\section*{Question}

I pass pure HCl over an excess of hot iron and let the reaction
\[
\mathrm{Fe(s)+2\,HCl(g)\rightleftharpoons FeCl_2(g)+H_2(g)}
\]
come to equilibrium at a fixed temperature and total pressure. What fraction of the HCl is consumed? Can I raise that fraction by changing the pressure, and what changes once the chloride starts to condense? I would like a derivation that says which assumptions are used where.

\section*{Answer}

Write the reaction for any divalent metal M and halogen X as
\begin{equation}
\mathrm{M(s)+2\,HX(g)\rightleftharpoons MX_2(g)+H_2(g)} .
\label{eq:reaction}
\end{equation}
With equilibrium constant $K$, the fraction of HX consumed is
\begin{equation}
f=\frac{2\sqrt K}{1+2\sqrt K},
\label{eq:result}
\end{equation}
at every total pressure $P$ for which $\mathrm{MX_2}$ does not condense. If $p_s$ is the vapour pressure of condensed $\mathrm{MX_2}$, this means $P\le p_s(2+1/\sqrt K)$. Above that limit $f$ rises with pressure, but the amount of metal carried off as vapour falls.

\subsection*{Premises}

\begin{enumerate}
\item The temperature $T$ and total pressure $P$ are fixed. The charge is $n_0$ moles of pure HX and $n_M\ge n_0/2$ moles of metal, so the metal cannot run out before the HX.
\item The gas is an ideal mixture of HX, $\mathrm{MX_2}$ and $\mathrm{H_2}$, with no other species.
\item The metal is a pure solid whose molar chemical potential $\mu_M$ does not depend on pressure.
\item Condensed $\mathrm{MX_2}$, if present, is a pure bulk phase whose chemical potential $\mu_c$ does not depend on pressure. Surface energies are left out.
\end{enumerate}

For gas species $i$ with partial pressure $p_i$, premise 2 gives
\begin{equation}
\mu_i=\mu_i^\circ+RT\ln\frac{p_i}{p^\circ},
\label{eq:mu}
\end{equation}
where $p^\circ$ is the standard pressure. The standard reaction Gibbs energy and the equilibrium constant are defined by
\begin{equation}
\Delta G^\circ=\mu^\circ_{\mathrm{MX_2}}+\mu^\circ_{\mathrm{H_2}}-\mu_M-2\mu^\circ_{\mathrm{HX}},
\qquad K=e^{-\Delta G^\circ/RT}.
\label{eq:K}
\end{equation}

\subsection*{Step 1: the Gibbs energy without condensate}

Let $\xi$ be the number of moles of metal that have reacted. The stoichiometry gives
\begin{equation}
n_{\mathrm{HX}}=n_0-2\xi,\qquad n_{\mathrm{MX_2}}=n_{\mathrm{H_2}}=\xi .
\label{eq:amounts}
\end{equation}
The total amount of gas is $(n_0-2\xi)+\xi+\xi=n_0$, whatever $\xi$ is. Each partial pressure is therefore $p_i=n_iP/n_0$. Summing $n_i\mu_i$ over the gases and adding $(n_M-\xi)\mu_M$ for the metal gives
\begin{equation}
\begin{split}
G(\xi)={}&n_M\mu_M+n_0\mu^\circ_{\mathrm{HX}}+n_0RT\ln\frac{P}{p^\circ}+\xi\,\Delta G^\circ\\
&+RT\left[(n_0-2\xi)\ln\frac{n_0-2\xi}{n_0}+2\xi\ln\frac{\xi}{n_0}\right].
\end{split}
\label{eq:G}
\end{equation}
The pressure appears in one term, and that term does not contain $\xi$. A change of pressure shifts the whole curve $G(\xi)$ up or down and leaves its minimum at the same $\xi$. This is why the utilisation is independent of pressure.

\subsection*{Step 2: the minimum}

Differentiating \eqref{eq:G}, the constants $-2$ and $+2$ from the two logarithmic terms cancel:
\begin{equation}
\frac{dG}{d\xi}=\Delta G^\circ+2RT\ln\frac{\xi}{n_0-2\xi},
\qquad
\frac{d^2G}{d\xi^2}=\frac{2RT\,n_0}{\xi(n_0-2\xi)}>0 .
\label{eq:dG}
\end{equation}
The first derivative rises steadily from $-\infty$ at $\xi\to0$ to $+\infty$ at $\xi\to n_0/2$. It has a single zero, and $G$ has its minimum there. Setting the derivative to zero and using \eqref{eq:K},
\begin{equation}
\frac{\xi}{n_0-2\xi}=\sqrt K
\quad\Longrightarrow\quad
\xi=\frac{n_0\sqrt K}{1+2\sqrt K}.
\label{eq:xi}
\end{equation}
Each mole of reacted metal consumes two moles of HX, so $f=2\xi/n_0$, which is \eqref{eq:result}. Squaring the first relation in \eqref{eq:xi} recovers the law of mass action, $K=p_{\mathrm{MX_2}}p_{\mathrm{H_2}}/p_{\mathrm{HX}}^2$, in which $p^\circ$ has cancelled.

\subsection*{Step 3: why the metal must be divalent}

For a halide $\mathrm{MX}_z$ the reaction is $\mathrm{M}+z\,\mathrm{HX}\rightleftharpoons\mathrm{MX}_z+\tfrac z2\mathrm{H_2}$. With mole fractions $y_i=p_i/P$, mass action reads
\begin{equation}
K=\frac{y_{\mathrm{MX}_z}\,y_{\mathrm{H_2}}^{z/2}}{y_{\mathrm{HX}}^{z}}
\left(\frac{P}{p^\circ}\right)^{1-z/2}.
\label{eq:valence}
\end{equation}
For a pure HX feed, $f$ fixes all the mole fractions. If $f$ stayed the same when $P$ changed, the first factor would stay the same too, and the second would have to be constant because $K$ depends on $T$ alone. That requires $z=2$. For any other $z$ the utilisation depends on pressure.

An inert diluent leaves the divalent result unchanged. With $r$ moles of diluent per mole of HX fed, every partial pressure is divided by $1+r$, and this factor cancels from $p_{\mathrm{MX_2}}p_{\mathrm{H_2}}/p_{\mathrm{HX}}^2$.

\subsection*{Step 4: where condensation begins}

The vapour pressure $p_s$ is defined by equality of the chemical potentials of vapour and condensate:
\begin{equation}
\mu_c=\mu^\circ_{\mathrm{MX_2}}+RT\ln\frac{p_s}{p^\circ}.
\label{eq:ps}
\end{equation}
Let $\eta$ moles of the $\mathrm{MX_2}$ formed be condensed, so that $n_{\mathrm{MX_2}}=\xi-\eta$. At fixed $T$, $P$ and $\xi$, the Gibbs--Duhem relation removes the contributions from changes in the chemical potentials themselves, which leaves
\begin{equation}
\left(\frac{\partial G}{\partial\eta}\right)_{\xi}
=\mu_c-\mu_{\mathrm{MX_2}}
=RT\ln\frac{p_s}{p_{\mathrm{MX_2}}}.
\label{eq:deta}
\end{equation}
In addition, $G$ is a convex function of $(\xi,\eta)$. The mixing term $\sum_i n_i\ln(n_i/\sum_j n_j)$ is convex in the amounts by the log-sum inequality, the amounts are linear in $\xi$ and $\eta$, and all other terms of $G$ are linear.

Now take the state found in Step 2, with $\eta=0$. If $p_{\mathrm{MX_2}}\le p_s$, the derivative \eqref{eq:deta} is not negative there, and convexity makes this state the global minimum. If $p_{\mathrm{MX_2}}>p_s$, condensing some $\mathrm{MX_2}$ lowers $G$, so condensate forms. Since $p_{\mathrm{MX_2}}=\xi P/n_0=fP/2$, the limit is
\begin{equation}
P\le P^*=\frac{2p_s}{f}=p_s\left(2+\frac1{\sqrt K}\right).
\label{eq:Pstar}
\end{equation}
With the diluent of Step 3, the limit on the total pressure becomes $(1+r)P^*$.

\subsection*{Step 5: above the limit}

For $P>P^*$ and no diluent, both derivatives of $G$ vanish. This gives $p_{\mathrm{MX_2}}=p_s$ and $p_sp_{\mathrm{H_2}}=Kp_{\mathrm{HX}}^2$. The partial pressures add up to
\begin{equation}
P=p_{\mathrm{HX}}+\frac{K}{p_s}\,p_{\mathrm{HX}}^2+p_s .
\label{eq:sum}
\end{equation}
The positive root of this quadratic is
\begin{equation}
p_{\mathrm{HX}}=\frac{p_s}{2K}(s-1),\qquad
s=\sqrt{1+4K\left(\frac{P}{p_s}-1\right)} .
\label{eq:s}
\end{equation}
Hydrogen is conserved, so $n_0=n_{\mathrm{HX}}+2n_{\mathrm{H_2}}$, and the consumed fraction is
\begin{equation}
f=\frac{2p_{\mathrm{H_2}}}{p_{\mathrm{HX}}+2p_{\mathrm{H_2}}}=1-\frac1s .
\label{eq:fabove}
\end{equation}
The amount of metal in the vapour per mole of HX fed is
\begin{equation}
v=\frac{n_{\mathrm{MX_2}}}{n_0}=\frac{p_s}{p_{\mathrm{HX}}+2p_{\mathrm{H_2}}}=\frac{2K}{s(s-1)} .
\label{eq:v}
\end{equation}
At $P=P^*$ one finds $s=1+2\sqrt K$. Then \eqref{eq:fabove} joins \eqref{eq:result}, and $v$ joins its value $f/2$ from below the limit. As $P$ rises further, $s$ rises, so $f$ increases while $v$ decreases. The extra HX consumed does not carry more metal away, because the additional chloride is left as condensate.

\subsection*{Numerical illustration: iron in HCl}

Consider a model of iron in HCl at 1000 K. Its parameters are an assumed standard reaction enthalpy $\Delta H^\circ$ of 45 kJ/mol, an assumed standard reaction entropy $\Delta S^\circ$ of 30 J/(mol K), and an assumed vapour pressure $p_s$ of 2 kPa over condensed $\mathrm{FeCl_2}$. The numbers below belong to this model.

From $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$ and \eqref{eq:K}, the equilibrium constant is $K=$ 0.165. Equation \eqref{eq:result} gives $f=$ 0.448, and \eqref{eq:Pstar} gives a condensation limit $P^*$ of 8.93 kPa. The table compares two pressures below this limit with one above it. In the first two rows $f$ was found by solving the mass-action equation numerically with the pressure kept in it. The third row uses \eqref{eq:fabove} and \eqref{eq:v}.

\begin{center}
\begin{tabular}{cccc}
\hline
$P$ (kPa) & HCl consumed, $f$ & $p_{\mathrm{FeCl_2}}$ (kPa) & Fe in vapour per HCl fed, $v$\\
\hline
0.1 & 0.448 & 0.0224 & 0.224\\
5 & 0.448 & 1.12 & 0.224\\
20 & 0.620 & 2 & 0.0767\\
\hline
\end{tabular}
\end{center}

The first two rows have the same utilisation, although their pressures differ by a factor of 50. With an iron atomic mass of 55.85 amu, each mole of HCl fed carries away 12.5 g of iron as vapour at either pressure. At 20 kPa more of the HCl is consumed, but the iron carried away falls to 4.28 g per mole of HCl fed.

Both curves are flat up to the condensation limit $P^*$; beyond it $f$ climbs while $v$ drops. They show the HCl consumed and the iron in the vapour, each per mole of HCl fed, against total pressure for the undiluted feed, with the temperature held at 1000 K and $p_s$ at 2 kPa.

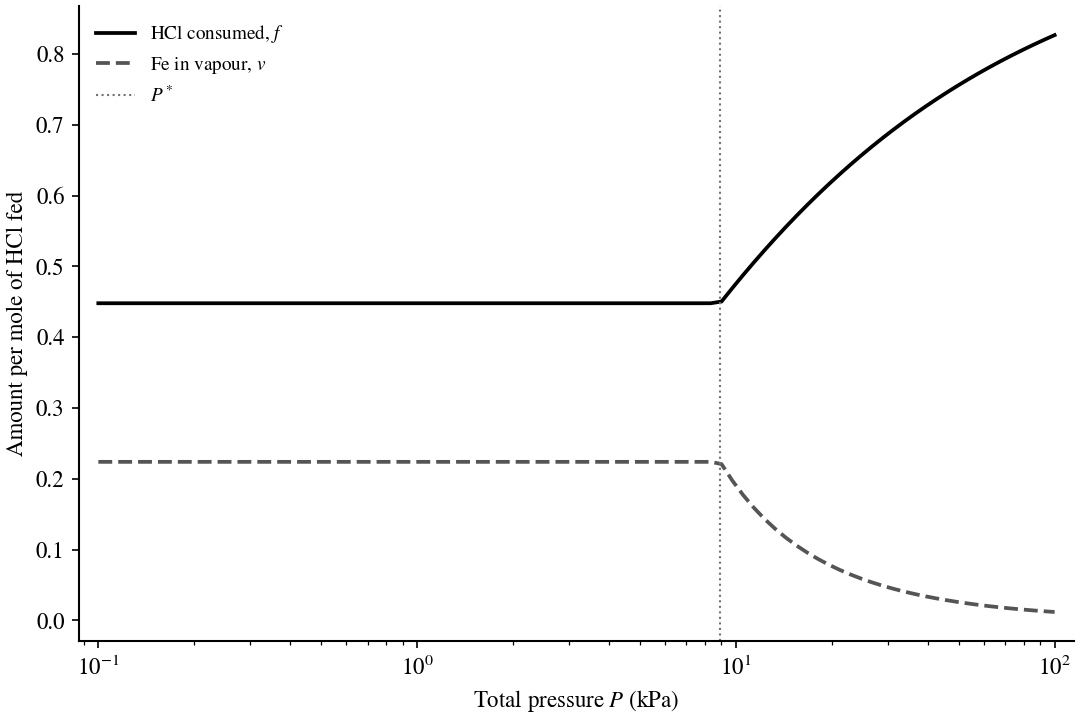

